# Brighter light, less conversion per dose: response of a radical photopolymer

An oxygen-free liquid photopolymer fills the gap between two glass plates and is exposed through one of them. The base exposure has an intensity of 50 W/m² at a wavelength of 365 nm for 10 s, and the gap is 0.02 mm wide. How does the conversion respond to each of these changes?

1. The intensity is raised fourfold and the exposure time is kept.
2. The intensity is raised fourfold and the dose is kept.
3. The intensity is raised fourfold and the final conversion is kept.
4. The gap is widened to 2 mm.
5. A dissolved trap removes radicals, and change 2 is repeated.
6. The conversion is read after a dark wait of 10 s, and change 2 is repeated.

Each answer below first finds the sign and the scaling by reasoning, then the size by calculation.

## Model and conventions

The intensity $I_0$ is the power per area just inside the liquid, and the dose is $H=I_0t$. Light crosses the layer once. The absorbed photon rate $I_a$ is counted in moles of photons per volume and time.

The premises are:

- One initiation event yields two radicals that start chains. The quantum yield $\phi$ counts events, not radicals, per absorbed photon.
- Radicals disappear in pairs. The coefficient $k_t$ is defined so that the radical concentration $r$ falls at the rate $2k_tr^2$.
- Monomer, at concentration $M$, is consumed by propagation alone, at the rate $R_p=k_pMr$.
- Temperature, volume, initiator concentration, $\phi$, $k_p$ and $k_t$ stay constant, and nothing is exchanged between depths.

For an initiator of concentration $c_i$ and decadic molar absorption coefficient $\varepsilon$, the absorption coefficient to base e is $\alpha=\varepsilon c_i\ln 10$. One mole of photons carries the energy $N_Ahc/\lambda$, so near the entrance

$$I_a=\frac{\alpha\lambda}{N_Ahc}\,I_0 .$$

The parameters describe a model liquid and are all assumed:

| Assumed parameter | Value |
|---|---|
| $c_i$ | 20 mol/m³ |
| $\varepsilon$ | 5 m²/mol |
| $\phi$ | 0.5 |
| $k_p$ | 10 m³/(mol s) |
| $k_t$ | 1000 m³/(mol s) |

Across the base gap the light loses 0.459 percent of its intensity. The model therefore treats $I_a$ as uniform there.

## The square-root law

The radical balance is

$$\frac{dr}{dt}=2\phi I_a-2k_tr^2 .$$

In the steady state the two terms cancel. The factors of 2 drop out, and

$$r_s=\sqrt{\frac{\phi I_a}{k_t}},\qquad R_p=k_pM\sqrt{\frac{\phi I_a}{k_t}} .$$

Four times the light gives twice the radicals: at twice the concentration, pairs meet four times as often, which balances the fourfold supply.

Let $X=1-M/M_0$ be the conversion, with $M_0$ the initial monomer concentration. From $dM/dt=-k_prM$ follows

$$\Lambda\equiv-\ln(1-X)=k_p\int_0^t r\,dt' .$$

This logarithmic conversion $\Lambda$ adds up linearly in time at constant $r$, whereas $X$ saturates at 1. With steady radicals, $\Lambda=k_pr_st$. Inserting $t=H/I_0$ gives

$$\Lambda=k_p\sqrt{\frac{\phi\,\alpha\lambda}{k_tN_Ahc}}\;\frac{H}{\sqrt{I_0}} .$$

Reciprocity would mean that equal doses give equal conversions. Here $\Lambda$ at fixed dose scales as $I_0^{-1/2}$, so reciprocity fails.

For quick predictions, take the logarithm of $\Lambda=k_pr_st$ and compare two exposures:

$$\Delta\ln\Lambda=\tfrac12\,\Delta\ln I_0+\Delta\ln t .$$

The first term is the response of the radical concentration. The second is the time during which the radicals work. The quantity held fixed decides how the second term follows the first.

## Base exposure

The absorbed photon rate is 0.0351 mol/(m³ s), and the steady radical concentration is 0.00419 mol/m³. The dose is 500 J/m². The result is

- $\Lambda$ = 0.419,
- $X$ = 34.2 percent.

Two premises can be checked with these values.

**Are the radicals steady?** Starting from $r=0$, the radical balance has the solution

$$r=r_s\tanh\frac{t}{\tau},\qquad \tau=\frac{1}{2k_tr_s},$$

and its integral gives

$$\Lambda=\frac{k_p}{2k_t}\ln\cosh\frac{t}{\tau} .$$

The build-up time $\tau$ is 0.119 s. The build-up lowers $\Lambda$ by 0.83 percent relative to the steady-state formula.

**Is the initiator constant?** If each event uses one initiator molecule, the events of the base exposure amount to 0.88 percent of the initiator. Change 1 has the largest dose on this page, four times the base dose, and its events amount to 3.5 percent. The model leaves this loss out.

## Change 1: fourfold intensity, same time

**Reasoning.** More light supplies more radicals, so the conversion rises. The radical concentration doubles and the time is unchanged. Hence $\Lambda$ doubles, although the dose has become four times as large.

The conversion $X$ rises by less than a factor of 2. Doubling $\Lambda$ squares the unreacted fraction:

$$1-X'=(1-X)^2\quad\Rightarrow\quad X'=X(2-X)<2X .$$

**Calculation.** $\Lambda$ rises from 0.419 to 0.838, and $X$ rises from 34.2 to 56.8 percent.

## Change 2: fourfold intensity, same dose

**Reasoning.** The same dose now arrives in a quarter of the time. Twice as many radicals work for a quarter as long, so $\Lambda$ falls to one half. The sign is opposite to that of change 1, because a different quantity is held fixed.

The missing conversion can be traced to the radicals. In the steady state, equal doses produce and destroy equal numbers of radicals. The mean lifetime of a radical is its concentration divided by its loss rate:

$$\frac{r_s}{2k_tr_s^2}=\frac{1}{2k_tr_s}=\tau .$$

Fourfold intensity halves this lifetime. Each radical adds monomer for half as long before it meets a partner.

**Calculation.** The exposure time is now 2.50 s. $\Lambda$ falls from 0.419 to 0.210, and $X$ falls from 34.2 to 18.9 percent. The conversion falls by less than half, since $X=X'(2-X')<2X'$.

The formula with build-up gives the ratio of the two $\Lambda$ values as 0.4958 instead of 1/2. The brighter exposure loses a larger share to build-up: the build-up time has halved, but the exposure time has shrunk to a quarter.

## Change 3: fourfold intensity, same conversion

**Reasoning.** The same $X$ requires the same $\Lambda$, and therefore the same product $r_st$. Since $r_s$ doubles, the time halves. The dose, intensity times time, doubles:

$$t\propto I_0^{-1/2},\qquad H\propto I_0^{1/2}\qquad\text{at fixed }X .$$

The brighter source saves time and costs dose. A time estimate based on reciprocity would shorten the exposure to a quarter and leave the layer at the lower conversion of change 2.

**Calculation.** The time falls from 10 s to 5 s. The dose rises from 500 to 1000 J/m². The conversion stays at 34.2 percent.

## Change 4: wider gap

Initiator concentration, entrance intensity and exposure time are kept.

**Reasoning.** The entrance face receives the light it received before, so its conversion is unchanged. Deeper liquid receives less light and converts less. All depths are exposed for the same time, so the comparison between depths follows change 1, not change 2. With the local intensity $I_0e^{-\alpha z}$ at depth $z$,

$$\Lambda(z)=\Lambda(0)\,e^{-\alpha z/2} .$$

The square root halves the attenuation exponent. If a fraction $T$ of the light reaches the far face, $\Lambda$ there is lowered by the factor $\sqrt T$, which is a smaller loss than the factor $T$.

**Calculation.** At the far face of the 2 mm gap, $T$ is 0.631, while $\Lambda$ is lowered by the factor 0.794. The conversion there is 28.3 percent, compared with 34.2 percent at the entrance.

The mean of $\Lambda$ over the gap width $d$ is

$$\overline{\Lambda}=\Lambda(0)\,\frac{2}{\alpha d}\left(1-e^{-\alpha d/2}\right),$$

which gives 0.374. To bring the far face to the base conversion, the exposure time must grow by the factor $1/\sqrt T$, which is 1.26.

## Change 5: a dissolved radical trap

The trap removes radicals at the rate $k_1r$, with an assumed $k_1$ of 20 s⁻¹. Its concentration stays constant, and the trapped radicals neither propagate nor terminate others. The gap is again the narrow one.

**Reasoning.** The trap adds a loss channel, so $r$ and the conversion fall at any given intensity. The response to intensity also changes. With pair termination alone, fourfold light doubles $r$. With trapping alone, the loss is linear in $r$, and fourfold light gives fourfold $r$. With both channels the factor lies between 2 and 4. At fixed dose the time is quartered, so $\Lambda$ changes by a factor between 1/2 and 1. The trap weakens the reciprocity failure.

**Calculation.** The steady balance $2\phi I_a=2k_tr^2+k_1r$ has the positive root

$$r=\frac{-k_1+\sqrt{k_1^2+16k_t\phi I_a}}{4k_t},$$

and its logarithmic slope is

$$\frac{d\ln r}{d\ln I_0}=\frac{2k_tr+k_1}{4k_tr+k_1} .$$

This slope lies between 1/2 and 1, as the reasoning requires. For $k_1\gg 4k_tr$ it tends to 1, and reciprocity is restored.

At the base intensity the trap lowers $\Lambda$ from 0.419 to 0.152. Fourfold intensity at the same dose then multiplies $\Lambda$ by 0.781, where the trap-free liquid has 1/2. Reciprocity has improved at the price of conversion: both exposures with the trap end below their trap-free counterparts.

The logarithmic conversion $\Lambda$ is plotted against intensity at a fixed dose of 500 J/m², for steady radicals in the narrow gap, without the trap and with $k_1$ = 20 s⁻¹. Without the trap, $\Lambda$ falls as $I_0^{-1/2}$ over the whole range. With it, $\Lambda$ is nearly level at low intensity, where reciprocity holds, and bends down towards the trap-free line at high intensity.

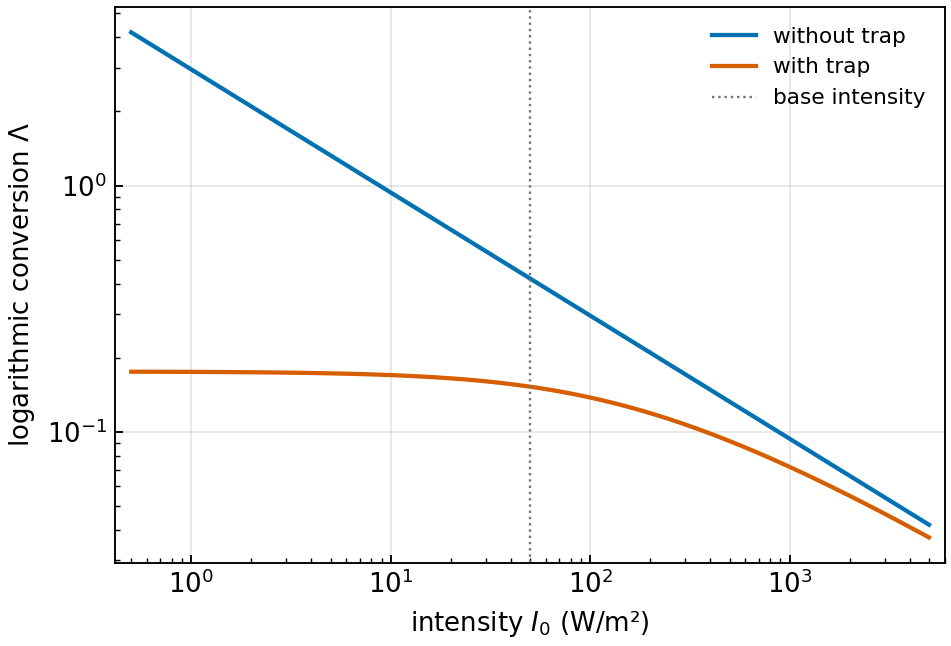

## Change 6: reading after a dark wait

The trap is absent again. The shutter closes, and the conversion is read 10 s later.

**Reasoning.** The radicals present at closing continue to add monomer until they terminate, so the conversion rises during the wait. The brighter exposure of change 2 closes with more radicals and gains more. It also starts from a smaller $\Lambda$. Both facts raise the ratio of the two $\Lambda$ values, so the wait weakens the apparent reciprocity failure.

**Calculation.** In the dark $dr/dt=-2k_tr^2$. Starting from $r_s$, the concentration after a wait $t_w$ is $r_s/(1+t_w/\tau)$. Integration gives the gain

$$\Delta\Lambda=\frac{k_p}{2k_t}\ln\!\left(1+\frac{t_w}{\tau}\right).$$

The gain is 0.0222 after the base exposure. After the fourfold exposure $\tau$ is half as long, and the gain is 0.0256.

With build-up included in the exposure part, the ratio of the two $\Lambda$ values rises from 0.496 at closing to 0.529 after the wait. A test of the exponent $-1/2$ must therefore fix the moment of reading. The steady-state law refers to the moment when the shutter closes.

## Summary of responses

The factors multiply $\Lambda$. In the last two rows the reference is the base intensity under the same new condition.

| Change | Held fixed | Factor on $\Lambda$ |
|---|---|---|
| 1. Fourfold intensity | time | 2 |
| 2. Fourfold intensity | dose | 1/2 |
| 3. Fourfold intensity | conversion | 1, with twice the dose |
| 4. Wider gap, far face | entrance intensity and time | 0.794 |
| 5. Fourfold intensity with trap | dose | 0.781 |
| 6. Fourfold intensity, read after wait | dose and wait | 0.529 |

To predict a further change, first ask how the radical concentration responds, then ask how long the radicals work. Pair termination supplies the square root in the first answer. The quantity held fixed supplies the second.